# Multipath drift velocity and the lifetime of a growing void

## 1. Line, conventions, result

**Line.** A copper line is plated on a Cu-Mn or Cu-Al alloy seed. Its section is a rectangle of width $w$ and height $h$. A cap covers the top; a liner covers the bottom and both sidewalls. In this model the seed's solute acts through the diffusivities and the resistivity.

**Axis.** $x$ runs along the line in the direction of electron flow, from the cathode end ($x=0$) to the anode end ($x=L$). The current density $j=I/(wh)$ is a magnitude, $\rho$ is the resistivity of the line, and $e>0$.

**Force.** An atom in path $i$ feels a force along $+x$,

$$F_i = Z_i e\rho j ,\qquad Z_i>0 .$$

$Z_i$ is thus the magnitude of the effective charge number. The paths lie electrically in parallel, so all share the field $\rho j$.

**Paths.**

- Cap interface (c): thickness $\delta_c$, diffusivity $D_c$.
- Liner interface (l): thickness $\delta_l$, diffusivity $D_l$.
- Grain boundaries (g): thickness $\delta_g$, diffusivity $D_g$. Those that count run unbroken along the line. Their trace length per unit section area is $f/d$: vertical traces of spacing $d$ fill a fraction $f$ of the width.
- Grain interiors: atoms there are taken as immobile.

**Void.** It exists from $t=0$, spans the section and grows from the cathode end. The line fails when the void length reaches $L_v=\kappa w$, with $\kappa$ fixed by the layout.

**Result.** The void edge moves at

$$v=\frac{(ZD)_{\rm eff}\,e\rho j}{kT},$$

$$(ZD)_{\rm eff}=Z_cD_c\frac{\delta_c}{h}+Z_lD_l\,\delta_l\!\left(\frac2w+\frac1h\right)+Z_gD_g\,\delta_g\frac fd ,$$

and the lifetime is $t_f=L_v/v$. If the cap term dominates,

$$t_f=\frac{L_v\,h\,kT}{\delta_cD_cZ_c\,e\rho j}\;\propto\;\frac{wh}{\rho j}$$

at fixed $T$, $\delta_c$, $D_c$, $Z_c$ and $\kappa$.

## 2. Route A: continuum flux and balance at the void face

**Step 1: velocity in one path.** The Nernst-Einstein relation gives mobility $D_i/kT$, so

$$v_i=\frac{D_i}{kT}F_i=\frac{D_iZ_ie\rho j}{kT}.$$

With $C$ atoms per volume, the flux in path $i$ is $J_i=Cv_i$.

**Step 2: path areas.** The cap layer has area $A_c=\delta_c w$.

The liner layer is what remains of the rectangle after a strip $\delta_l$ is taken from each side and from the bottom:

$$wh-(w-2\delta_l)(h-\delta_l)=\delta_l(2h+w)-2\delta_l^2 .$$

To first order in $\delta_l$, $A_l=\delta_l(2h+w)$.

The boundary traces have total length $(f/d)\,wh$, so $A_g=\delta_g(f/d)\,wh$. Overlaps between different paths are of second order in the thicknesses and are dropped too.

**Step 3: total atom current.** Parallel paths add:

$$\dot N=C\sum_i A_iv_i=\frac{C e\rho j}{kT}\sum_i A_iZ_iD_i .$$

**Step 4: balance at the void face.** No atoms arrive through the cathode end. When the face recedes by $dx$, the removed slab holds $C\,wh\,dx$ atoms, and these are carried off by $\dot N$:

$$C\,wh\,\frac{dx}{dt}=\dot N
\quad\Rightarrow\quad
\frac{dx}{dt}=\frac{e\rho j}{kT}\sum_i\frac{A_i}{wh}Z_iD_i .$$

**Step 5: insert the areas.**

$$\frac{A_c}{wh}=\frac{\delta_c}{h},\qquad
\frac{A_l}{wh}=\delta_l\left(\frac2w+\frac1h\right),\qquad
\frac{A_g}{wh}=\delta_g\frac fd .$$

This is the stated $(ZD)_{\rm eff}$. The 2 belongs to the two sidewalls and the single $1/h$ to the bottom.

**Step 6: lifetime.** The speed is constant in time, so

$$t_f=\int_0^{L_v}\frac{dx}{v}=\frac{L_v}{v}=\frac{L_v\,kT}{(ZD)_{\rm eff}\,e\rho j}.$$

**Step 7: cap dominance.** Keep $Z_cD_c\delta_c/h$ alone and set $L_v=\kappa w$:

$$t_f=\frac{\kappa\,wh\,kT}{\delta_cD_cZ_c\,e\rho j}.$$

One factor of length comes from the void that must form, the other from the share of the section that the cap layer fills. Replace $w\to sw$, $h\to sh$ at fixed $j$ and $\rho$: $t_f\to s^2t_f$.

## 3. Route B: atomic hops and the balance of positions

Steps 1 to 5 follow atoms instead of fluxes. They use neither the Nernst-Einstein relation nor a balance at the void face.

**Step 1: hops in one path.** An atom in path $i$ hops by $\pm a$ along $x$. The force lowers the forward barrier by $F_ia/2$ and raises the backward one by the same amount:

$$p_i^{\pm}=\Gamma_i e^{\pm u_i},\qquad u_i=\frac{F_ia}{2kT}.$$

$\Gamma_i$ includes the chance that the target site is vacant.

Without force, independent hops give $\langle x^2\rangle=2\Gamma_ia^2t$. Comparison with $\langle x^2\rangle=2D_it$ yields $D_i=\Gamma_ia^2$.

With force, the mean velocity in the path is

$$v_i=a(p_i^+-p_i^-)=\frac{2D_i}{a}\sinh u_i\;\to\;\frac{D_iF_i}{kT}\qquad(u_i\to0).$$

**Step 2: how many atoms sit in each path.** Count sites per unit length of line, at equal site density $C$:

- whole section: $C\,wh$;
- cap: $C\,\delta_cw$;
- liner: $C\,\delta_l(w+2h)$, for one floor and two walls;
- boundaries: $C\,\delta_g(f/d)wh$.

Every site is equally likely to hold an atom. The fraction of atoms in path $i$ is then its site fraction $\alpha_i$:

$$\alpha_c=\frac{\delta_c}{h},\qquad \alpha_l=\delta_l\left(\frac2w+\frac1h\right),\qquad \alpha_g=\delta_g\frac fd .$$

The remainder $\alpha_0=1-\alpha_c-\alpha_l-\alpha_g$ sits in grain interiors.

**Step 3: exchange leaves these fractions alone.** Let $K_{ik}$ be the rate of transfer from path $k$ to path $i$. Equal occupation of sites and detailed balance require $K_{ik}\alpha_k=K_{ki}\alpha_i$. With $P_i$ the probability of finding an atom in path $i$,

$$\frac{dP_i}{dt}=\sum_k\left(K_{ik}P_k-K_{ki}P_i\right)=0\quad\text{at }P_i=\alpha_i .$$

The rates do not depend on $x$, so hops along the line do not disturb this.

**Step 4: mean velocity of an atom.** Transfers between paths have no component along $x$. Hence

$$\frac{d\langle x\rangle}{dt}=\sum_i\alpha_i\,a(p_i^+-p_i^-)=\frac{e\rho j}{kT}\sum_i\alpha_iZ_iD_i\equiv v .$$

The transfer rates have dropped out. An atom moves at $v_i$ while in path $i$ and rests while in a grain interior; averaged over all atoms, $\alpha_i$ is the share of time spent in path $i$.

**Step 5: from atoms to the void.** Let $X$ be the sum of the positions of all atoms. Suppose the void has length $x$ and the atoms it displaced are collected at $x=L$. Then

$$X=C\,wh\left[\int_x^L y\,dy+xL\right],\qquad
\frac{dX}{dx}=C\,wh\,(L-x).$$

The column between void and anode holds $C\,wh(L-x)$ atoms, each with mean velocity $v$. Therefore

$$\frac{dX}{dt}=C\,wh\,(L-x)\,v .$$

Dividing the two expressions gives $dx/dt=v$. The line length cancels, and $t_f=L_v/v$ follows.

**Step 6: scaling by counting.** Take the cap as the carrier. The atoms to be removed number

$$N_v=C\,wh\,L_v=C\kappa\,w^2h .$$

The cap carries $\dot N_c=C\,\delta_cw\,v_c$ atoms per unit time. Hence

$$t_f=\frac{N_v}{\dot N_c}=\frac{\kappa\,wh}{\delta_c v_c}=\frac{\kappa\,wh\,kT}{\delta_cD_cZ_c\,e\rho j}.$$

Under a shrink $s$ of both dimensions, $N_v$ scales as $s^3$ and $\dot N_c$ as $s$. The lifetime scales as $s^2$.

## 4. What each route assumes

**Both routes**

- Uniform, constant $T$, $\rho$ and $j$.
- Electromigration is the sole driving force; stress gradients are set to zero.
- A void spans the section from $t=0$, so no nucleation time is added.
- The void face stays flat, and the flux leaving it equals the flux along the line.
- No atoms enter at the cathode end.
- Equal site density in all paths, all sites equally occupied, immobile grain interiors, and path areas to first order in the thicknesses.
- For the scaling: $L_v=\kappa w$, with $\kappa$, $\delta_i$, $D_i$ and $Z_i$ unchanged by the shrink.

**Route A alone**

- The Nernst-Einstein relation holds in each path.
- Nothing is required of the anode end beyond its not disturbing the flux along the line.

**Route B alone**

- Hops are independent, with a symmetric barrier shift and $u_i\to0$.
- Exchange between paths obeys detailed balance.
- The column keeps its density, its end layers move with the mean velocity, and displaced atoms gather at $x=L$.

## 5. Scaling without cap dominance

Hold $f/d$ fixed. Under the shrink, cap and liner terms both grow as $1/s$, while the boundary term stays. Let $\varphi$ be the share of cap plus liner in $(ZD)_{\rm eff}$ before the shrink. Then

$$\frac{(ZD)_{\rm eff}(s)}{(ZD)_{\rm eff}(1)}=\frac{\varphi}{s}+1-\varphi,
\qquad
\frac{t_f(s)}{t_f(1)}=\frac{s^2}{\varphi+(1-\varphi)s}.$$

The local exponent is

$$\left.\frac{d\ln t_f}{d\ln s}\right|_{s=1}=1+\varphi .$$

- $\varphi=1$: $t_f\propto s^2$. Cap dominance is sufficient for this but not necessary; any mix of cap and liner gives it.
- $\varphi=0$: $t_f\propto s$, from the void length alone.
- If the grains shrink too ($d\to sd$ at fixed $f$), all three terms grow as $1/s$ and $t_f\propto s^2$ for any mix.

For $\varphi=1$ the lifetime halves at $s=1/\sqrt2$. At $s$ = 0.7 the factor is 0.490.

At fixed current $I$ instead of fixed $j$, $j\propto s^{-2}$, and the cap-dominated lifetime falls as $s^4$. The factor at the same $s$ is 0.240.

## 6. A model line in numbers

Given: $T$ = 573 K, $w$ = 50 nm, $h$ = 100 nm, $j$ = 2 × 10¹⁰ A/m².

Assumed for the model: $\rho$ = 3 × 10⁻⁸ Ω m, all $\delta_i$ = 0.5 nm, $f$ = 0.5, $d$ = 25 nm, $\kappa$ = 2, and the $Z_i$ and $D_i$ of the table. These $f$ and $d$ amount to one full-height boundary in the section.

| Path | $Z_i$ | $D_i$ (m²/s) | $\alpha_i$ | $\alpha_iZ_iD_i$ (m²/s) | Share |
|---|---|---|---|---|---|
| cap | 1 | 5 × 10⁻¹⁵ | 0.00500 | 2.50 × 10⁻¹⁷ | 0.919 |
| liner | 0.8 | 5 × 10⁻¹⁷ | 0.0250 | 1.00 × 10⁻¹⁸ | 0.0368 |
| boundary | 1.2 | 10⁻¹⁶ | 0.0100 | 1.20 × 10⁻¹⁸ | 0.0441 |

- Sum: $(ZD)_{\rm eff}$ = 2.72 × 10⁻¹⁷ m²/s.
- Edge speed: $v$ = 3.31 × 10⁻¹³ m/s.
- Critical void length: $L_v$ = 100 nm.
- Lifetime: $t_f$ = 3.03 × 10⁵ s.
- Cap term alone: 3.29 × 10⁵ s. This is longer, since the other paths add to $v$. The ratio of the two lifetimes is the cap share $\varphi_c$ = 0.919.
- Largest $u_i$ for an assumed hop length of 0.25 nm: 1.82 × 10⁻⁶.

Here $\varphi$ = 0.956, so the local exponent is 1.96. A shrink by $s$ = 0.7 at fixed $f/d$, $j$ and $\rho$ multiplies the lifetime by 0.497.

## 7. What the alloy seed changes

Let solute from the seed divide $D_c$ by $r$ and multiply $\rho$ by $b$, with all else unchanged. The cap term falls to $\varphi_c/r$ of the old total, so

$$\frac{t_f'}{t_f}=\frac{1}{b\left(1-\varphi_c+\varphi_c/r\right)}
\;\xrightarrow{\;r\to\infty\;}\;\frac{1}{b(1-\varphi_c)} .$$

Blocking the cap completely leaves the liner and boundary paths, which set the ceiling.

$r$ is varied in the plot of the lifetime ratio $t_f'/t_f$, with $\varphi_c$ = 0.919 from the model line and an assumed $b$ = 1.1 held fixed. The full result starts out along the cap-only formula $r/b$, then bends away from it and levels off towards the ceiling.

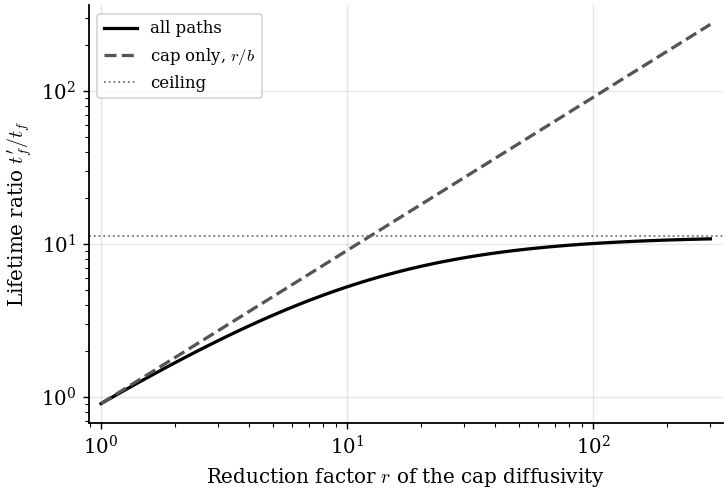

Assume that the solute raises the activation energy of cap diffusion by $\Delta E$ = 0.1 eV at an unchanged prefactor, and that $b$ = 1.1. Then:

- $r=e^{\Delta E/kT}$ = 7.58.
- The lifetime grows by a factor 4.50. The cap-only formula would give $r/b$ = 6.89.
- The ceiling for this $b$ is 11.2.
- The cap share drops from 0.919 to 0.600, and $\varphi$ from 0.956 to 0.782.
- The local exponent becomes 1.78, and the same shrink now multiplies the lifetime by 0.524.

In this model the alloyed line lives longer at either size. It also loses a smaller fraction of its lifetime in the shrink, because more of the drift runs through boundaries whose area fraction is held fixed.